\section*{From a band to its hopping amplitudes: limits and scaling}

\subsection*{Transform and sum rule}

I take non-interacting electrons in one isolated band $\varepsilon_{\mathbf k}$ of a Bravais lattice with $N$ cells and periodic boundaries. Both spin directions have the same band, and I suppress the spin index. Lattice vectors $\mathbf R$ are counted modulo the periodic box, and $\langle\cdots\rangle=N^{-1}\sum_{\mathbf k}\cdots$ is the average over the Brillouin zone. I define the Wannier operators by the first of
\begin{equation}
c^\dagger_{\mathbf R}=N^{-1/2}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}c^\dagger_{\mathbf k},\qquad
c^\dagger_{\mathbf k}=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}c^\dagger_{\mathbf R}.
\end{equation}
The plane waves are orthogonal, $\langle e^{i\mathbf k\cdot\mathbf R}\rangle=\delta_{\mathbf R,0}$, so the transformation is unitary, the second relation is its inverse, and the fermion anticommutators are preserved. Substituting into $H=\sum_{\mathbf k}\varepsilon_{\mathbf k}c^\dagger_{\mathbf k}c_{\mathbf k}$ gives
\begin{equation}\label{eq:h}
H=\sum_{\mathbf R,\mathbf R'}h(\mathbf R-\mathbf R')\,c^\dagger_{\mathbf R}c_{\mathbf R'},\qquad
h(\mathbf R)=\langle\varepsilon_{\mathbf k}e^{i\mathbf k\cdot\mathbf R}\rangle .
\end{equation}
The on-site energy $h(0)$ is therefore the band average. The inverse transform is $\varepsilon_{\mathbf k}=\sum_{\mathbf R}h(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}$. When I average its squared modulus, orthogonality removes the cross terms, and subtracting $h(0)^2$ leaves
\begin{equation}\label{eq:var}
\sigma^2\equiv\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2=\sum_{\mathbf R\ne0}|h(\mathbf R)|^2 .
\end{equation}
By the same argument, dropping some hoppings changes the band by a mean square equal to the sum of their $|h|^2$.

\subsection*{Model and dimensional analysis}

My system is a model two-dimensional channel: an oxide sheet with a metal orbital on each site of a square lattice of spacing $a$ and an oxygen orbital on each bond. The metal level lies at $+\Delta/2$ and the oxygen level at $-\Delta/2$. Along each axis a metal orbital couples to its two oxygen neighbours with amplitudes $+V$ and $-V$. I assume $a=0.4$~nm, $V=1$~eV and $\Delta=3$~eV, and all numbers below belong to this model.

With $x=k_xa$, $y=k_ya$ and a factor $i$ absorbed into the oxygen states, the Bloch matrix is
\begin{equation}
V\begin{pmatrix}g/2&2\sin(x/2)&2\sin(y/2)\\ 2\sin(x/2)&-g/2&0\\ 2\sin(y/2)&0&-g/2\end{pmatrix},\qquad g=\Delta/V.
\end{equation}
Its eigenvalues are $-\Delta/2$ and $\pm\varepsilon$, where
\begin{equation}\label{eq:band}
\varepsilon=V\sqrt{g^2/4+S},\qquad S=4-2\cos x-2\cos y .
\end{equation}
I keep the upper band, which for $\Delta>0$ is isolated by a gap $\Delta$ at $\mathbf k=0$.

Write $h_{mn}$ for the amplitude at $\mathbf R=(m,n)a$, and let the box have $N=L^2$ cells. The spacing drops out of $\mathbf k\cdot\mathbf R=mx+ny$, so $h_{mn}/V$ is a function of $g$ and $L$ that does not contain $a$. Lengths scale with $a$, sheet densities with $a^{-2}$ and masses with $\hbar^2/(Va^2)$. The dimensionless variables to vary are thus $g$, the distance $\rho=\sqrt{m^2+n^2}$, the wave number $q=|\mathbf k|a$ and $L$. I take $L\to\infty$ until I turn to the box size.

Square symmetry makes the amplitudes real and equal within each set of symmetry-related neighbours. My sign convention is
\begin{equation}
t=-h_{10},\qquad t'=-h_{11},\qquad t''=-h_{20},\qquad r=t'/t .
\end{equation}
To reduce Eq.~\eqref{eq:h} to one integral I use $\sqrt u=(2\sqrt\pi)^{-1}\int_0^\infty(1-e^{-su})s^{-3/2}ds$ and $\langle e^{2s\cos x}e^{imx}\rangle=I_m(2s)$, with $I_m$ the modified Bessel function. For $(m,n)\ne(0,0)$ this gives
\begin{equation}\label{eq:bessel}
h_{mn}=-\frac{V}{2\sqrt\pi}\int_0^\infty s^{-3/2}e^{-(4+g^2/4)s}I_m(2s)I_n(2s)\,ds .
\end{equation}
The integrand is positive, so every hopping amplitude $h_{mn}$ is negative. For the on-site energy I integrate over $y$ first, and for the variance I use $\langle S\rangle=4$:
\begin{equation}\label{eq:onsite}
h_{00}=V\,\frac{2}{\pi^2}\int_0^\pi\sqrt b\;\mathrm E(4/b)\,dx,\qquad
\sigma^2=V^2\Big(4+\frac{g^2}{4}\Big)-h_{00}^2 .
\end{equation}
Here $b=4+g^2/4+4\sin^2(x/2)$ and $\mathrm E(\mu)=\int_0^{\pi/2}\sqrt{1-\mu\sin^2\phi}\,d\phi$.

\subsection*{The $t$--$t'$ band at small and large $r$}

Keeping the first two shells of neighbours gives
\begin{equation}
\tilde\varepsilon=h_{00}-2t(\cos x+\cos y)-4t'\cos x\cos y,\qquad
\tilde\sigma^2=4t^2+4t'^2 .
\end{equation}
I denote the omitted share of the variance by $\eta=1-\tilde\sigma^2/\sigma^2$, so that $\sqrt\eta$ is the root-mean-square error of this band in units of $\sigma$.

For the moment I let $r$ take any real value at $t>0$. Expanding $\tilde\sigma=2t\sqrt{1+r^2}$ gives
\begin{equation}
\tilde\sigma\simeq2t\Big(1+\frac{r^2}{2}\Big)\quad(|r|\ll1),\qquad
\tilde\sigma\simeq2|t'|\Big(1+\frac{1}{2r^2}\Big)\quad(|r|\gg1).
\end{equation}
The crossover is at $|r|=1$, where the two shells carry equal weight.

The band is linear in each of $\cos x$ and $\cos y$, so its extremes are found among the points $(0,0)$, $(\pi,0)$ and $(\pi,\pi)$. There $\tilde\varepsilon-h_{00}$ equals $-4t-4t'$, $4t'$ and $4t-4t'$, and the width is
\begin{equation}
\tilde W=4t+4\max(t,2|t'|).
\end{equation}
The width thus stays at $8t$ up to $|r|=1/2$, although the variance grows. Beyond this kink the point $(\pi,0)$ becomes the maximum for $r>1/2$ and the minimum for $r<-1/2$.

\subsection*{Large and small gap}

Since $0\le S\le8$, the binomial series of Eq.~\eqref{eq:band} converges over the whole zone for $g^2/4>8$:
\begin{equation}\label{eq:series}
\frac{\varepsilon}{V}=\frac g2+\frac Sg-\frac{S^2}{g^3}+\frac{2S^3}{g^5}-\cdots .
\end{equation}
With $C=\cos x+\cos y$ I have $S=4-2C$, $S^2=4(4-4C+C^2)$ and $S^3=8(8-12C+6C^2-C^3)$. Odd powers of $C$ contain harmonics with $m+n$ odd, while $C^2=1+\tfrac12(\cos2x+\cos2y)+2\cos x\cos y$ supplies $t'$ and $t''$. Reading off the coefficients, I find
\begin{equation}\label{eq:large}
\begin{aligned}
h_{00}&\simeq V\Big(\frac g2+\frac4g-\frac{20}{g^3}\Big),&
t&\simeq\frac Vg\Big(1-\frac{8}{g^2}\Big),\\
t'&\simeq V\,\frac{2}{g^3}\Big(1-\frac{24}{g^2}\Big),&
t''&\simeq\frac{V}{g^3}\Big(1-\frac{24}{g^2}\Big).
\end{aligned}
\end{equation}
Hence $r\simeq(2/g^2)(1-16/g^2)$, and $t''\to t'/2$ is of the same order as the retained $t'$. The harmonic $(m,n)$ first occurs in $S^{|m|+|n|}$, so $h_{mn}/V$ is of order $g^{1-2(|m|+|n|)}$. The four $t''$ bonds therefore dominate the omitted weight, and $\eta\simeq(t''/t)^2\simeq g^{-4}$.

For small $g$ I differentiate with respect to $g^2$. The derivative of $\varepsilon$ is bounded by $V/(8\sqrt S)$, which is integrable in two dimensions because $S\simeq q^2$ near the origin. Dominated convergence then gives
\begin{equation}
h_{mn}(g)=h_{mn}(0)+\frac{Vg^2}{8}\Big\langle\frac{\cos mx\,\cos ny}{\sqrt S}\Big\rangle+o(g^2).
\end{equation}
Each amplitude has a finite limit as the gap closes, and quadrature yields $t/V\simeq 0.280-0.0205\,g^2$. This plateau meets the large-gap asymptote $1/g$ at $g=3.57$.

All three amplitudes $t$, $t'$ and $t''$ level off at small gap in the figure, where I plot Eq.~\eqref{eq:bessel} against $\Delta=gV$ at fixed $V=1$~eV. The amplitude $t$ stays below both its plateau and its asymptote and bends smoothly from one to the other, with the assumed sheet, $\Delta=3$~eV, inside this crossover. At large gap $t'$ and $t''$ fall much faster than $t$, approaching the $g^{-3}$ law of Eq.~\eqref{eq:large} with $t''\simeq t'/2$.

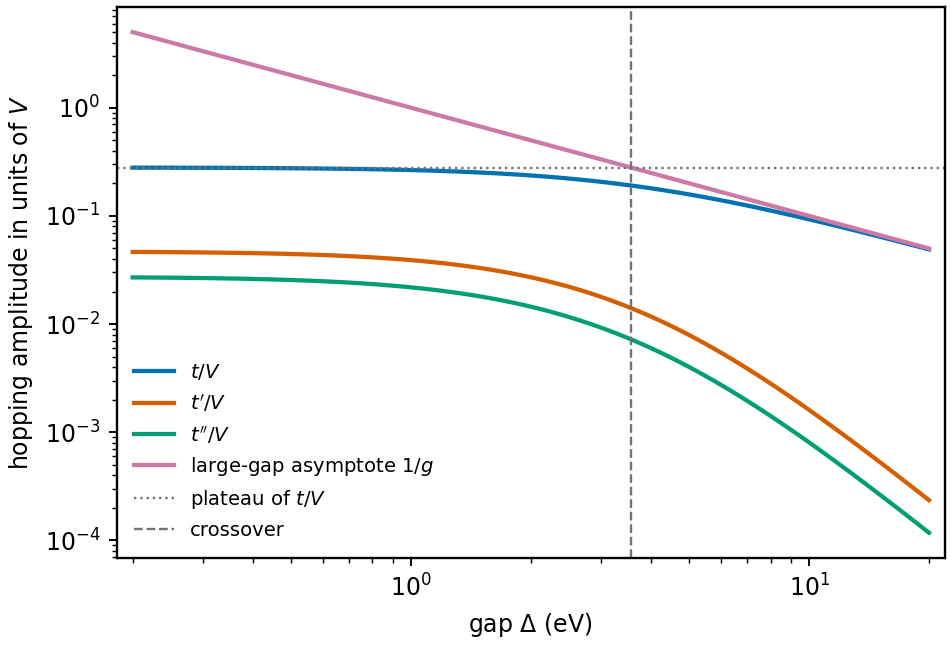

\subsection*{Range of the hopping}

To bound $h_{mn}$ at large $m>0$ I shift the contour in Eq.~\eqref{eq:h} from $x$ to $x+i\kappa'$. The real part of $g^2/4+S$ stays positive for $\kappa'<\kappa$, where $2\cosh\kappa=2+g^2/4$, so the band is analytic in that strip. The modulus of $g^2/4+S$ there is at most $8+g^2/2$. Letting $\kappa'\to\kappa$ gives
\begin{equation}\label{eq:bound}
|h_{mn}|\le V\sqrt{8+g^2/2}\;e^{-\kappa|m|},\qquad \sinh(\kappa/2)=g/4,
\end{equation}
and the same bound holds with $n$ in place of $m$. I call $\xi=a/\kappa$ the hopping range. Its limits follow from
\begin{equation}
\kappa\simeq\frac g2\Big(1-\frac{g^2}{96}\Big)\quad(g\ll4),\qquad
\kappa\simeq2\ln\frac g2+\frac{8}{g^2}\quad(g\gg4).
\end{equation}
The range diverges as $2aV/\Delta$ when the gap closes and shrinks as an inverse logarithm when the gap is large, with the crossover at $g\approx4$.

In the limit $g\to0$, $\rho\to\infty$ at fixed $v=g\rho/2$, the integral \eqref{eq:bessel} is governed by $s$ of order $\rho^2$. Replacing $2-2\cos x$ by $x^2$ in the Fourier integral for $I_m$ gives $e^{-2s}I_m(2s)\simeq(4\pi s)^{-1/2}e^{-m^2/4s}$, and so
\begin{equation}\label{eq:tail}
h_{mn}\simeq-\frac{V}{8\pi^{3/2}}\int_0^\infty s^{-5/2}e^{-g^2s/4-\rho^2/4s}\,ds
=-\frac{V}{2\pi\rho^3}(1+v)e^{-v}.
\end{equation}
For $v\ll1$ the hopping falls as $\rho^{-3}$, with the correction factor $1-v^2/2$. It crosses over to exponential decay at $v\approx1$, that is, at the distance $\xi$.

\subsection*{Wave number, mass and filling}

With $(x,y)=q(\cos\theta,\sin\theta)$ I have $S=q^2-q^4(3+\cos4\theta)/48+O(q^6)$. For $q\ll\min(1,g/2)$ the series \eqref{eq:series} applies at any $g$ and gives
\begin{equation}\label{eq:smallq}
\varepsilon-\frac\Delta2\simeq Aq^2\Big[1-q^2\Big(\frac1{g^2}+\frac{3+\cos4\theta}{48}\Big)\Big],\qquad A=\frac{V^2}{\Delta}.
\end{equation}
The band-edge mass is $m^*=\hbar^2/(2Aa^2)$. The angular average of the correction is $q^2/q_*^2$, with $q_*^{-2}=g^{-2}+1/16$. Its first part comes from the gap and its second from the lattice, and the two are equal at $g=4$. For a small gap there is also a window $g/2\ll q\ll1$, in which
\begin{equation}
\varepsilon\simeq Vq\Big[1+\frac{g^2}{8q^2}-\frac{q^2(3+\cos4\theta)}{96}\Big].
\end{equation}
The parabola crosses over to this cone at $q\approx g/2$, or $|\mathbf k|\approx1/\xi$.

At zero temperature and below half filling, a sheet density $n_s<a^{-2}$ in this band, counting both spins, fixes the angular mean of $q^2$ on the Fermi contour around $\mathbf k=0$ at $2\pi n_sa^2$. Inverting Eq.~\eqref{eq:smallq} gives this mean as $E_F/A+(E_F/A)^2/q_*^2$, with $E_F$ measured from the band edge. For $n_s\ll n_*$ it follows that
\begin{equation}\label{eq:ef}
E_F\simeq\frac{\pi\hbar^2n_s}{m^*}\Big(1-\frac{n_s}{n_*}\Big),\qquad n_*=\frac{q_*^2}{2\pi a^2}.
\end{equation}

Expanding the inverse transform to order $x^2$ gives a second sum rule,
\begin{equation}\label{eq:curv}
A=-\frac12\sum_{m,n}m^2h_{mn}=t+2t'+4t''+\cdots .
\end{equation}
No term is negative, so the $t$--$t'$ coefficient $\tilde A=t+2t'$ is too small and its mass too large. At large $g$, Eq.~\eqref{eq:large} gives $\tilde A/A\simeq1-4/g^2$: the lost share of the curvature is of order $g^{-2}$, while that of the variance is of order $g^{-4}$. At small $g$, $\tilde A$ stays finite and $A=V/g$ diverges, so $\tilde A/A$ vanishes in proportion to $g$.

\subsection*{Box size}

On an $L\times L$ grid containing $\mathbf k=0$, the average of $e^{i(mx+ny)}$ is one if both $m$ and $n$ are multiples of $L$ and zero otherwise. Inserting the Fourier series of the infinite lattice into Eq.~\eqref{eq:h} therefore gives a sum over images,
\begin{equation}
h^{(L)}_{mn}=\sum_{j_1,j_2}h_{m+Lj_1,\,n+Lj_2}.
\end{equation}
The finite box underestimates the on-site energy, by an amount that Eq.~\eqref{eq:bound} limits to $O(e^{-\kappa L})$ at fixed $g>0$. For small $g$ and large $L$ at fixed $z=gL/2$, Eq.~\eqref{eq:tail} gives
\begin{equation}
h^{(L)}_{00}-h_{00}\simeq-\frac{V}{2\pi L^3}\sum_{\mathbf j\ne0}\frac{(1+z|\mathbf j|)e^{-z|\mathbf j|}}{|\mathbf j|^3}.
\end{equation}
For $z\gg1$ the four nearest images dominate and the sum tends to $4(1+z)e^{-z}$. For $z\ll1$ it tends to the constant $\sum_{\mathbf j\ne0}|\mathbf j|^{-3}$, and its departure from that constant becomes the integral $2\pi z\int_0^\infty[(1+v)e^{-v}-1]v^{-2}dv=-2\pi z$. The error thus changes from a power $L^{-3}$ to an exponential when the box side $La$ passes $\xi$.

\subsection*{Numbers for the sheet}

I evaluate Eqs.~\eqref{eq:bessel}, \eqref{eq:onsite} and \eqref{eq:bound} at three gap ratios, the middle one being that of the assumed sheet.

\begin{center}
\begin{tabular}{ccccccc}
$g$ & $t/V$ & $r$ & $t''/t$ & $\sqrt\eta$ (\%) & $\tilde A/A$ & $\xi/a$\\ \hline
1 & 0.265 & 0.147 & 0.0824 & 9.94 & 0.343 & 2.02\\
3.0 & 0.207 & 0.0865 & 0.0449 & 4.79 & 0.727 & 0.721\\
10 & 0.0930 & 0.0173 & 0.0087 & 0.868 & 0.962 & 0.304
\end{tabular}
\end{center}

The sheet has $g^2/4<8$, outside the range in which the series \eqref{eq:series} converges over the whole zone. Its amplitudes are $t=207$~meV, $t'=17.9$~meV and $t''=9.28$~meV, against the leading large-gap value $t\simeq V^2/\Delta=333$~meV. The on-site energy is $2.47$~eV above midgap, and $\sigma=415$~meV. Since $r<1/2$, the $t$--$t'$ width is $8t=1.65$~eV, compared with $V(\sqrt{g^2/4+8}-g/2)=1.70$~eV for the full band.

The hopping range is $\xi=0.289$~nm. A box with $L=4$ shifts the on-site energy by $-0.455$~meV, of which the four nearest images supply $-0.446$~meV.

The band-edge mass is $0.714$ electron masses, and $n_*=5.73$~nm$^{-2}$. At a channel density of $0.1$~nm$^{-2}$, Eq.~\eqref{eq:ef} gives $E_F=32.9$~meV, which is $1.75$\% below the parabolic value.

The $t$--$t'$ band retains $99.77$\% of the variance \eqref{eq:var} but $72.7$\% of the curvature \eqref{eq:curv}, and its mass is $0.982$ electron masses. The omitted hoppings enter the variance through their squares and the curvature linearly with the weight $m^2$, so in this sheet the truncation makes a larger relative error in the band-edge mass than in $\sigma$.